# Lowering of deliquescence humidity by a second salt

## Result to be proved

At fixed temperature $T$ and pressure $P$, let an aqueous solution of salts 1 and 2 stay saturated with pure, anhydrous solid salt 1. Then

$$
d\ln a_w=-M_w\,m_2\,d\ln a_2 ,
$$

where $a_w$ is the activity of water, $M_w$ its molar mass, $m_2$ the molality of salt 2 and $a_2$ its activity. Under the premises below, $a_2$ rises with $m_2$ along this saturated solution. A residue of both solids therefore begins to liquefy at a relative humidity below the deliquescence humidity of either salt alone.

## Conventions

The solution contains $n_w$ moles of water and $n_1$, $n_2$ moles of the salts, counted as neutral formula units. The molalities are

$$
m_i=\frac{n_i}{n_wM_w},\qquad i=1,2 .
$$

The activities are defined by

$$
\mu_w=\mu_w^*+RT\ln a_w,\qquad \mu_i=\mu_i^\circ+RT\ln a_i .
$$

Here $\mu_w^*$ belongs to pure liquid water at the same $T$ and $P$, and $a_i$ is the activity of the whole formula unit, not of one ion. The relative humidity is $h=p_w/p_w^*$, where $p_w$ is the partial pressure of water in the air and $p_w^*$ is its value over pure liquid water at the same $T$ and $P$.

## Premises

1. $T$ and $P$ are fixed. The air is an ideal gas mixture, large enough that its humidity stays fixed, and its other gases do not dissolve.
2. The solids are the two pure anhydrous salts. No hydrate, double salt or solid solution forms, and the salts neither evaporate nor react.
3. The solution is stable. At a fixed mass of water, the matrix of second derivatives of its Gibbs energy with respect to the salt amounts is positive definite when both salts are present. With one salt present, the corresponding single second derivative is positive. The Gibbs energy and $a_w$ are continuous as either molality goes to zero. The compositions considered form a convex set.
4. There is a solution $e$, with both molalities positive, that is saturated with both solids. It is called the eutonic solution. A continuous curve of solutions saturated with salt 1 leads to it from the saturated solution of salt 1 alone, and a corresponding curve exists for salt 2.
5. The glass is an inert support. Surface and interfacial energies are left out.

## Step 1. The Gibbs–Duhem relation

The Gibbs energy $G$ of the solution is homogeneous of first degree in the amounts. Euler's theorem gives

$$
G=n_w\mu_w+n_1\mu_1+n_2\mu_2 .
$$

Its differential is

$$
dG=\mu_w\,dn_w+\mu_1\,dn_1+\mu_2\,dn_2+n_w\,d\mu_w+n_1\,d\mu_1+n_2\,d\mu_2 .
$$

At fixed $T$ and $P$, the definition of the chemical potentials also gives $dG=\mu_w\,dn_w+\mu_1\,dn_1+\mu_2\,dn_2$. Subtraction leaves

$$
n_w\,d\mu_w+n_1\,d\mu_1+n_2\,d\mu_2=0 .
$$

Since $\mu_w^*$ and $\mu_i^\circ$ are constant at fixed $T$ and $P$, $d\mu_w=RT\,d\ln a_w$ and $d\mu_i=RT\,d\ln a_i$. Division by $n_wRT$ and use of $n_i/n_w=M_wm_i$ give

$$
d\ln a_w=-M_w\left(m_1\,d\ln a_1+m_2\,d\ln a_2\right).
$$

## Step 2. Saturation with salt 1

Equilibrium between the solution and solid salt 1 requires $\mu_1=\mu_1^s$. The solid has a fixed composition, so $\mu_1^s$ depends on $T$ and $P$ alone and is constant here. Hence $d\ln a_1=0$, although $m_1$ itself may change. The relation of Step 1 becomes

$$
\boxed{\,d\ln a_w=-M_w\,m_2\,d\ln a_2\,}
$$

## Step 3. Stability makes $a_2$ rise

Let $g(m_1,m_2)$ be the Gibbs energy of the solution per unit mass of water. At a fixed mass of water,

$$
\mu_i=\frac{\partial g}{\partial m_i},\qquad
g_{ij}=\frac{\partial^2g}{\partial m_i\,\partial m_j}=\frac{\partial\mu_i}{\partial m_j}.
$$

Positive definiteness means $g_{11}>0$ and $g_{11}g_{22}-g_{12}^2>0$. Along the curve saturated with salt 1,

$$
0=d\mu_1=g_{11}\,dm_1+g_{12}\,dm_2
\quad\Longrightarrow\quad
\frac{dm_1}{dm_2}=-\frac{g_{12}}{g_{11}} .
$$

The division is allowed because $g_{11}>0$. The change of $\mu_2$ along the same curve is therefore

$$
\left(\frac{d\mu_2}{dm_2}\right)_{\mu_1}
=g_{22}+g_{12}\frac{dm_1}{dm_2}
=\frac{g_{11}g_{22}-g_{12}^2}{g_{11}}>0 .
$$

Thus $a_2$ rises with $m_2$. Insertion into the boxed law gives

$$
\left(\frac{d\ln a_w}{dm_2}\right)_{\mu_1}
=-\frac{M_wm_2}{RT}\,\frac{g_{11}g_{22}-g_{12}^2}{g_{11}}<0
\qquad(m_2>0).
$$

## Step 4. The eutonic solution has the lower water activity

Let $a_w^{(1)}$ and $a_w^{(2)}$ be the water activities of the saturated solutions of each salt alone, and let $a_w^e$ be that of the eutonic solution. On the curve of salt 1, $m_2$ grows from zero to its eutonic value. The derivative in Step 3 is negative throughout the interior of this interval, and $a_w$ is continuous at its start. Hence

$$
\ln\frac{a_w^e}{a_w^{(1)}}=-M_w\int_{(1)}^{e}m_2\,d\ln a_2<0 .
$$

Exchanging the labels 1 and 2 repeats the argument for the other curve. Therefore

$$
a_w^e<a_w^{(1)}\qquad\text{and}\qquad a_w^e<a_w^{(2)} .
$$

It remains to show that these activities are the humidities at which liquid first forms.

## Step 5. From water activity to the onset of liquefaction

**Humidity and activity.** For water vapour in an ideal gas mixture at fixed $T$, $\mu_w^v$ equals a constant plus $RT\ln p_w$. At $p_w=p_w^*$ the vapour is in equilibrium with pure liquid water, so

$$
\mu_w^v=\mu_w^*+RT\ln h .
$$

Equality of $\mu_w^v$ and $\mu_w$ is thus the same condition as $h=a_w$.

**Gibbs energy of forming liquid.** Form a solution of composition $(m_1,m_2)$ from the two solids and water vapour. Per unit mass of water, the Gibbs energy changes by

$$
\Delta=\Phi(m_1,m_2)-\frac{\mu_w^v}{M_w},\qquad
\Phi=g-m_1\mu_1^s-m_2\mu_2^s .
$$

Liquid can form from the dry residue if some composition makes $\Delta$ negative. The smallest value of $\Phi$ therefore decides.

**The minimum.** The first derivatives are $\partial\Phi/\partial m_i=\mu_i-\mu_i^s$. Both vanish at $e$. Join $e$ to any other allowed composition $Q$ by a straight line with parameter $t$, where $t=0$ at $e$ and $t=1$ at $Q$. The terms subtracted from $g$ are linear, so $\Phi$ and $g$ have the same second derivatives. With $v_i$ the components of the displacement from $e$ to $Q$,

$$
\frac{d^2\Phi}{dt^2}=\sum_{i,j}g_{ij}v_iv_j>0\qquad(0\le t<1),
$$

because both salts are present at these points. Since $d\Phi/dt=0$ at $t=0$, the slope is positive for $0<t<1$. By continuity, $\Phi(Q)>\Phi(e)$. The eutonic composition is thus the unique minimum.

**Its value.** Euler's theorem, divided by the mass of water, reads $g=\mu_w/M_w+m_1\mu_1+m_2\mu_2$. At $e$ the salt terms cancel in $\Phi$, so $\Phi(e)=\mu_w^e/M_w$. The smallest possible change is

$$
\Delta_{\min}=\frac{\mu_w^e-\mu_w^v}{M_w}=\frac{RT}{M_w}\ln\frac{a_w^e}{h} .
$$

For $h<a_w^e$, every possible liquid would raise the Gibbs energy. For $h>a_w^e$, liquid of eutonic composition lowers it. The mixed residue therefore begins to liquefy at $h_e=a_w^e$. The amount of liquid does not enter this criterion, so the onset does not depend on the proportion of the solids, provided both are present.

**One salt alone.** For salt $i$ alone, the same function is restricted to zero molality of the other salt. Its slope $\mu_i-\mu_i^s$ vanishes at saturation, and its second derivative is positive by premise 3. The minimum is $\mu_w^{(i)}/M_w$, so the deliquescence humidity is $h_i=a_w^{(i)}$.

Together with Step 4 this gives

$$
\boxed{\,h_e<h_1\quad\text{and}\quad h_e<h_2\,}
$$

## Numerical illustration: ammonium sulfate with sodium sulfate on glass

**Model.** Salt 1 has the formula of ammonium sulfate, $(\mathrm{NH_4})_2\mathrm{SO_4}$, and salt 2 that of sodium sulfate, $\mathrm{Na_2SO_4}$. The residue lies on a glass photomask plate. The following are assumed: premises 1 to 5 hold, both salts dissociate fully into two cations and one sulfate ion, and the ions have unit activity coefficients on the molality scale. The molalities of the saturated single-salt solutions are assumed to be $s_1=$ 6 mol/kg and $s_2=$ 3 mol/kg at the fixed temperature of the plate. The humidities obtained are those of this model.

**Activities.** Let $m=m_1+m_2$, which is also the molality of the shared sulfate ion, and let $m^\circ=1$ mol/kg. Then

$$
a_1=\frac{(2m_1)^2m}{(m^\circ)^3},\qquad
a_2=\frac{(2m_2)^2m}{(m^\circ)^3}.
$$

From these,

$$
m_1\,d\ln a_1+m_2\,d\ln a_2
=2\,dm_1+2\,dm_2+\frac{m_1+m_2}{m}\,dm=3\,dm .
$$

Step 1 gives $d\ln a_w=-3M_w\,dm$. Integration from pure water, where $m=0$ and $a_w=1$, yields

$$
a_w=\exp(-3M_wm).
$$

**Stability of the model.** The second derivatives are

$$
\frac{g_{11}}{RT}=\frac{2}{m_1}+\frac1m,\qquad
\frac{g_{22}}{RT}=\frac{2}{m_2}+\frac1m,\qquad
\frac{g_{12}}{RT}=\frac1m .
$$

The first is positive, and the determinant is

$$
\frac{g_{11}g_{22}-g_{12}^2}{(RT)^2}
=\frac{4}{m_1m_2}+\frac{2}{m}\left(\frac1{m_1}+\frac1{m_2}\right)
=\frac{6}{m_1m_2}>0 .
$$

**Eutonic composition.** In a saturated solution of salt $i$ alone, $m_i=m=s_i$, so its saturation activity is $4s_i^3/(m^\circ)^3$. Saturation with both solids requires

$$
m_1^2m=s_1^3,\qquad m_2^2m=s_2^3 .
$$

Taking positive roots and adding gives $m=(s_1^{3/2}+s_2^{3/2})/\sqrt m$. Hence

$$
m_e=\left(s_1^{3/2}+s_2^{3/2}\right)^{2/3}
=s_1\left[1+\left(\frac{s_2}{s_1}\right)^{3/2}\right]^{2/3}.
$$

With the assumed molalities, $m_e=$ 7.34 mol/kg, made up of 5.42 mol/kg of salt 1 and 1.92 mol/kg of salt 2.

**Check by the boxed law.** On the curve saturated with salt 1, $m_1^2m$ is constant, so $2\,dm_1=-(m_1/m)\,dm$. Therefore

$$
m_2\,d\ln a_2=2\,dm_2+\frac{m_2}{m}\,dm
=2\,dm-2\,dm_1+\frac{m_2}{m}\,dm=3\,dm .
$$

Integration from $m=s_1$ to $m=m_e$ gives

$$
\ln\frac{h_e}{h_1}=-3M_w(m_e-s_1),
$$

which agrees with $a_w=\exp(-3M_wm)$ at the two ends.

**Humidities.** With $M_w=$ 18.015 g/mol, the results are:

| Residue | Total salt molality of first liquid (mol/kg) | Onset humidity (%) |
|---|---:|---:|
| Salt 1 alone | 6 | 72.3 |
| Salt 2 alone | 3 | 85.0 |
| Both salts | 7.34 | 67.2 |

The mixed residue begins to liquefy 5.06 percentage points below salt 1 alone and 17.8 percentage points below salt 2 alone.

Let the air over the plate have a relative humidity of 70 %. This lies below both single-salt thresholds and above the mixed threshold. In the model, a residue of either pure salt stays dry at equilibrium, while a residue containing both solids takes up water and forms liquid.

The eutonic solution is in equilibrium with drier air than the saturated solution of either salt alone: it lies at the minimum of the curve, and the single-salt solutions lie at its two ends. The curve shows the equilibrium humidity of the model's saturated solutions against the share $m_2/m$ of salt 2 in the dissolved salt, with $s_1=$ 6 mol/kg and $s_2=$ 3 mol/kg held fixed. To the left of the minimum the solution is saturated with salt 1, to the right with salt 2, and the air at 70 % lies above the minimum but below both ends.

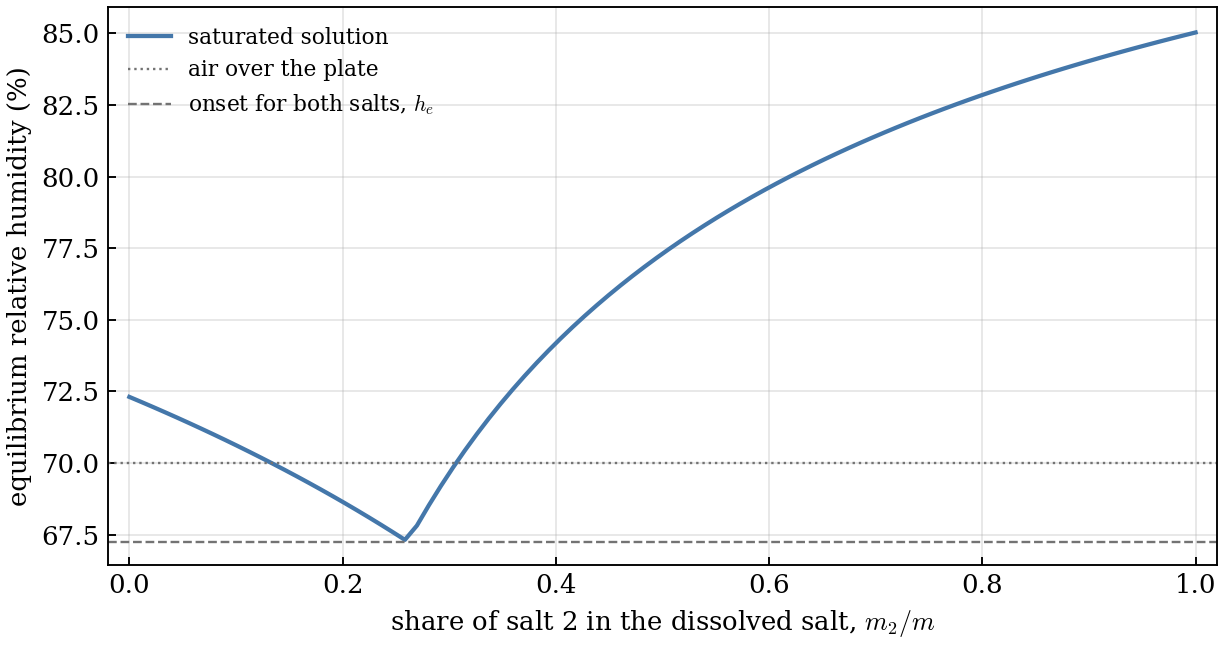

